Void-growth lifetimes of a model cobalt line at 400 °C: from the data to the parameters

I have failure times of a model cobalt local interconnect at four currents, and a calibration of resistance against void length. From them I want the critical void length, the current exponent, the width of the lifetime distribution and the transport coefficient, each with its error. All readings are made for this exercise and rounded as data are, so what I infer describes the model line, and I claim nothing for real cobalt.

1. The forward model

My premises, which also fix the range of validity, are these.

(a) The line is straight and uniform, with a cobalt cross-section A and a conducting liner in parallel. It carries a constant current I. The metal is at a temperature T that is the same at every current.

(b) A void spanning the cobalt cross-section exists from t = 0 at the cathode end, where no atoms enter. It grows by lengthening, and the current passes it through the liner.

(c) The anode opens into a reservoir that accepts atoms at the pressure of the void face. There is no pressure gradient, hence no back-stress. Section 7 relaxes this premise.

(d) A line fails when its resistance has risen by ΔR_f. The void has then gained a length L_c over its initial length.

(e) The effective diffusivity D_eff, an average over the cobalt cross-section, is constant in each line. From line to line ln D_eff is an independent normal variable of standard deviation σ. All other parameters are common to the lines.

I count forces as positive from cathode to anode, along the electron flow. Let e be the elementary charge, Z* the effective charge number (positive for drift with the electrons), ρ the resistivity of the metal and j the magnitude of its current density. With V_a the atomic volume and p′ the pressure gradient along the line, the force on an atom is

F = e Z* ρ j − V_a p′.   (1)

In linear response the Nernst–Einstein relation gives the drift speed v = D_eff F/(kT), where k is Boltzmann's constant. By (c), p′ = 0. The atom flux v/V_a is then uniform, so nothing accumulates along the line. The void face loses A v/V_a atoms per unit time, each of which frees a volume V_a. The void volume therefore grows at the rate A v and its length at the rate v. Failure comes at t_f = L_c/v:

t_f = L_c k T/(D_eff e Z* ρ j).   (2)

The current exponent, defined as n = −d ln t_f/d ln j, equals 1.

I rewrite (2) in quantities I can read. The product ρj is the electric field in the intact part of the line, shared by metal and liner. If a void-free line of length L has resistance R_0, that field is R_0 I/L, and it stays constant as the void grows. Thus j is proportional to I, and

t_f = L_c k T L/(P e R_0 I),   with P = D_eff Z*.   (3)

The cross-section and the liner's share of the current have dropped out, so their errors cannot reach my results. Multiplying D_eff by any factor and dividing Z* by the same factor leaves (3) unchanged: these data can determine the product P but cannot split it. Likewise the lifetimes fix the ratio L_c/P, so L_c needs a measurement of its own.

By (e) and (3), ln t_f is normal with standard deviation σ at every current. The median lifetime follows from (3) with the median P₅₀ in place of P.

2. The readings

The line length is L = 10 µm with a standard error of 0.05 µm. At the test temperature R_0 = 3750 Ω with a standard error of 20 Ω. The nominal temperature is T = 673.15 K, and the true one differs from it by an offset, common to all lines, with a standard error of 2 K. The failure criterion is ΔR_f = 400 Ω.

Five calibration lines were stopped at preset resistance rises ΔR, and the gain Δl in void length was read with a standard error u_l = 2 nm each.

ΔR = 100 Ω:  Δl = 11 nm
ΔR = 200 Ω:  Δl = 19 nm
ΔR = 300 Ω:  Δl = 32 nm
ΔR = 400 Ω:  Δl = 39 nm
ΔR = 500 Ω:  Δl = 51 nm

Another N = 20 lines, five at each current, were all run to failure. Their lifetimes in seconds are:

I = 20 µA:  4150, 5380, 6320, 7350, 9520
I = 40 µA:  1830, 2380, 2820, 3280, 4050
I = 80 µA:  1100, 1290, 1610, 1790, 2300
I = 160 µA:  473, 614, 692, 854, 1030

I treat currents, clock readings and resistance rises as free of error, and the stated errors as mutually independent. I write u(·) for a standard error.

3. The critical length

A gain Δl replaces intact line, of resistance R_0/L per unit length, by bare liner with a larger resistance r_s per unit length. So ΔR = (r_s − R_0/L)Δl, or Δl = bΔR with a constant b. Minimising Σ(Δl − bΔR)² over the five calibration points gives

b = Σ ΔR Δl / Σ ΔR²,   L_c = b ΔR_f.   (4)

The estimate b is linear in the readings, with weights ΔR/ΣΔR². Independent errors add in quadrature, so

u(L_c) = u_l ΔR_f/√(Σ ΔR²).   (5)

I find L_c = 40.4 nm with u(L_c) = 1.1 nm. The squared residuals, in units of u_l², sum to 1.8. This is below the expected value of 4 for four degrees of freedom, so I do not enlarge the stated reading error.

4. The exponent and the width

Before imposing n = 1, I let the lifetimes choose n. Let i label the four currents and r the five lines at each. I set y_ir = ln(t_ir/1 s) and x_i = ln(I_i/I_0), where I_0 = 56.6 µA is the geometric mean of the currents. This choice makes Σx_i = 0, and I abbreviate S = Σx_i² = 2.40. The trial model is

y_ir = a − n x_i + σ ε_ir,   (6)

with independent standard normal ε_ir. Because Σx_i = 0, the two least-squares equations decouple. With ȳ_i the mean of y at current i, their solutions are

â = (1/4) Σ ȳ_i,   n̂ = −Σ x_i ȳ_i/S.   (7)

The four means are independent and each has variance σ²/5. Summing the squared weights in (7), and their products for the covariance, gives

var(â) = σ²/N,   var(n̂) = σ²/(5S),   cov(â, n̂) = −σ² Σx_i/(NS) = 0.   (8)

I estimate σ from the scatter within the groups, which makes the estimate independent of how the median depends on current:

s² = Σ (y_ir − ȳ_i)²/ν,   ν = N − 4 = 16.   (9)

For normal errors, Cochran's theorem says that νs²/σ² has a chi-square distribution with ν degrees of freedom and is independent of the group means. Hence var(s²) = 2σ⁴/ν. Since δs = δ(s²)/(2s) to first order, u(s) = s/√(2ν). The data give s = 0.301 with u(s) = 0.053.

Putting s for σ in (8), I obtain

n̂ = 1.028,   u(n̂) = 0.087.

The deviation of n̂ from its expectation, divided by u(n̂), follows Student's distribution with ν degrees of freedom. The two-sided 95 % factor is 2.12, so the interval for n runs from 0.84 to 1.21. It contains 1, as (2) requires. An exponent of 2 lies 11.2 standard errors away and is rejected. From here on I set n = 1.

5. The transport coefficient

Fixing n leaves â unchanged, again because Σx_i = 0. The estimated median lifetime at I_0 is t_0 = exp(â) × 1 s = 2100 s, and the median void growth speed there is L_c/t_0 = 0.0193 nm/s. Solving (3) for the transport coefficient gives

P₅₀ = L_c k T L/(e R_0 I_0 t_0) = 5.28 × 10⁻¹⁷ m²/s.   (10)

To check the inversion I put this value back into (3) and compare with the geometric mean of each group.

I = 20 µA:  data 6290 s, model 5930 s
I = 40 µA:  data 2770 s, model 2960 s
I = 80 µA:  data 1570 s, model 1480 s
I = 160 µA:  data 707 s, model 741 s

In the logarithm, each difference is smaller than s/√5 = 0.135, the standard error of one group mean.

6. How the errors reach P₅₀

Equation (10) is a product of powers, so the relative errors of L_c, L, R_0 and t_0 enter with coefficients ±1. The temperature needs a separate step, because it also acts through D_eff.

Suppose the lines, including the one that gave R_0, were at T′ = T + δT. Their lifetimes are then proportional to T′/P₅₀(T′). Inverting with the nominal T, I report P₅₀(T′)T/T′ instead of P₅₀(T). I take Z* as independent of temperature and D_eff proportional to exp(−E_a/kT). Data at one temperature cannot fix E_a, so for the error budget I use an assumed model value E_a = 1.5 eV. Differentiating the logarithm of the reported value with respect to T′ gives E_a/(kT²) − 1/T at T′ = T. To first order in all the errors,

δ ln P₅₀ = δL_c/L_c + δL/L − δR_0/R_0 − δâ + (E_a/kT − 1) δT/T.   (11)

The temperature coefficient is E_a/kT − 1 = 24.9. The five independent contributions to the standard error of ln P₅₀ are:

critical length, u(L_c)/L_c:  0.027
line length, u(L)/L:  0.005
resistance, u(R_0)/R_0:  0.005
lifetime scatter, s/√N:  0.067
temperature offset:  0.074

Their quadrature sum is 0.104. One standard error in the logarithm on either side puts P₅₀ between 4.8 × 10⁻¹⁷ and 5.9 × 10⁻¹⁷ m²/s.

The lifetime scatter and the temperature offset each exceed the quadrature sum of the other three terms. Testing more lines reduces the scatter term as 1/√N and leaves the common offset untouched, so the total would approach 0.079 as N grows without limit. The offset shifts every ȳ_i by the same amount, so by (7) and (9) it has no effect on n̂ or s.

7. How much back-stress the data allow

To test premise (c), I replace it by a constant opposing gradient p′ ≥ 0, the same in all lines and at all currents. By (1), the current I in (3) is then replaced by I − I_c, where

I_c = V_a p′ L/(e Z* R_0).   (12)

For I > I_c the local exponent becomes I/(I − I_c), and each ȳ_i gains the term −ln(1 − I_c/I_i). Inserting this in (7) gives the expectation of the fitted exponent:

⟨n̂⟩ = 1 + Σ x_i ln(1 − I_c/I_i)/S.   (13)

Its derivative with respect to I_c is −(1/S) Σ x_i/(I_i − I_c). This is positive, because the x_i sum to zero and the negative ones carry the larger weights. The estimate (9) is unaffected by I_c, so the interval of section 4 applies to ⟨n̂⟩ as it stands. It admits I_c = 0, and its upper end, put into (13), gives

I_c ≤ 7.9 µA.

A threshold also changes the inferred coefficient. The geometric mean of the I_i − I_c is I_0 G, with

G = [Π (1 − I_c/I_i)]^(1/4),   (14)

so the value in (10) must be divided by G. At the largest allowed threshold this multiplies P₅₀ by 1.25. The shift in the logarithm, 0.22, exceeds the whole standard error found in section 6. The error budget there is therefore conditional on premise (c): agreement of n̂ with 1 does not by itself establish P₅₀ to that precision.

The median lifetimes for I_c = 0 and for I_c = 7.9 µA stay within the scatter of the readings at all four test currents, and separate widely only at lower currents, where the threshold curve bends upward. I plot both against I, together with the 20 lifetimes at 400 °C and the line for n = 2, each curve scaled to reproduce the same mean â. The line for n = 2 misses the groups at the lowest and highest currents, so the data reject that exponent while leaving room for a threshold.

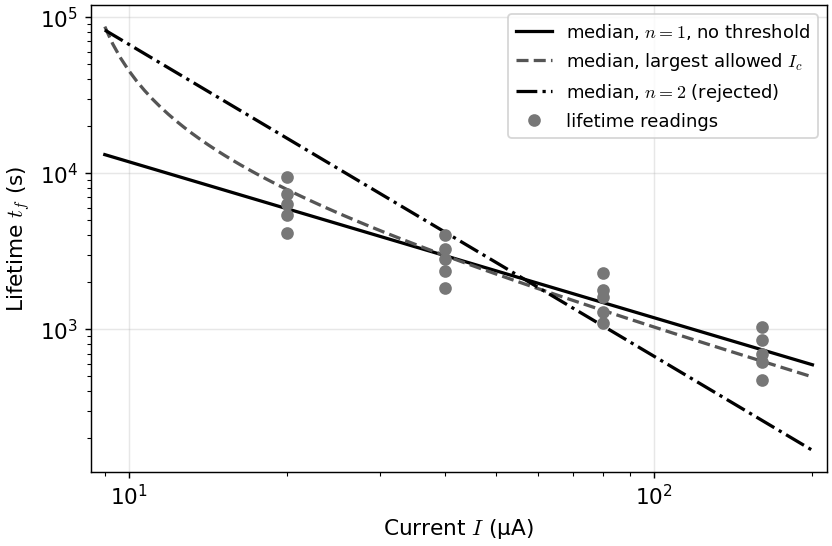

8. Early failures at a lower current

Returning to premise (c), I predict the time t_q by which a fraction q = 0.1 % of the lines fails at I_u = 2 µA, for the same line temperature and failure criterion as in the test. Let z = −3.09 be the standard normal quantile of q, and X = ln(I_u/I_0). With n = 1,

ln(t_q/1 s) = â − X + z s.   (15)

The median at this current is 5.93 × 10⁴ s, and t_q = 2.34 × 10⁴ s. Neither L_c, L, R_0 nor T appears in (15), so their errors do not enter. Since â and s are independent, to first order

u(ln t_q) = s √(1/N + z²/(2ν)) = 0.18.   (16)

The second term under the root is the larger: the uncertainty of the width matters more here than that of the median.

If I use the fitted exponent instead of deriving it from (2), X in (15) becomes n̂X. By (8) this adds X²/(5S) under the root, without a cross term. The prediction becomes 2.57 × 10⁴ s, with u(ln t_q) = 0.34.

A threshold 0 < I_c < I_u, fitted to the same data, multiplies the prediction (15) by G/(1 − I_c/I_u). This factor exceeds 1, because I_u lies below every test current, so that each 1 − I_c/I_i exceeds 1 − I_c/I_u. For I_c ≥ I_u the void does not grow, and the bound of section 7 admits that case. Among the constant-gradient models these data allow, the lifetime proportional to 1/j thus gives the shortest estimate of t_q at I_u.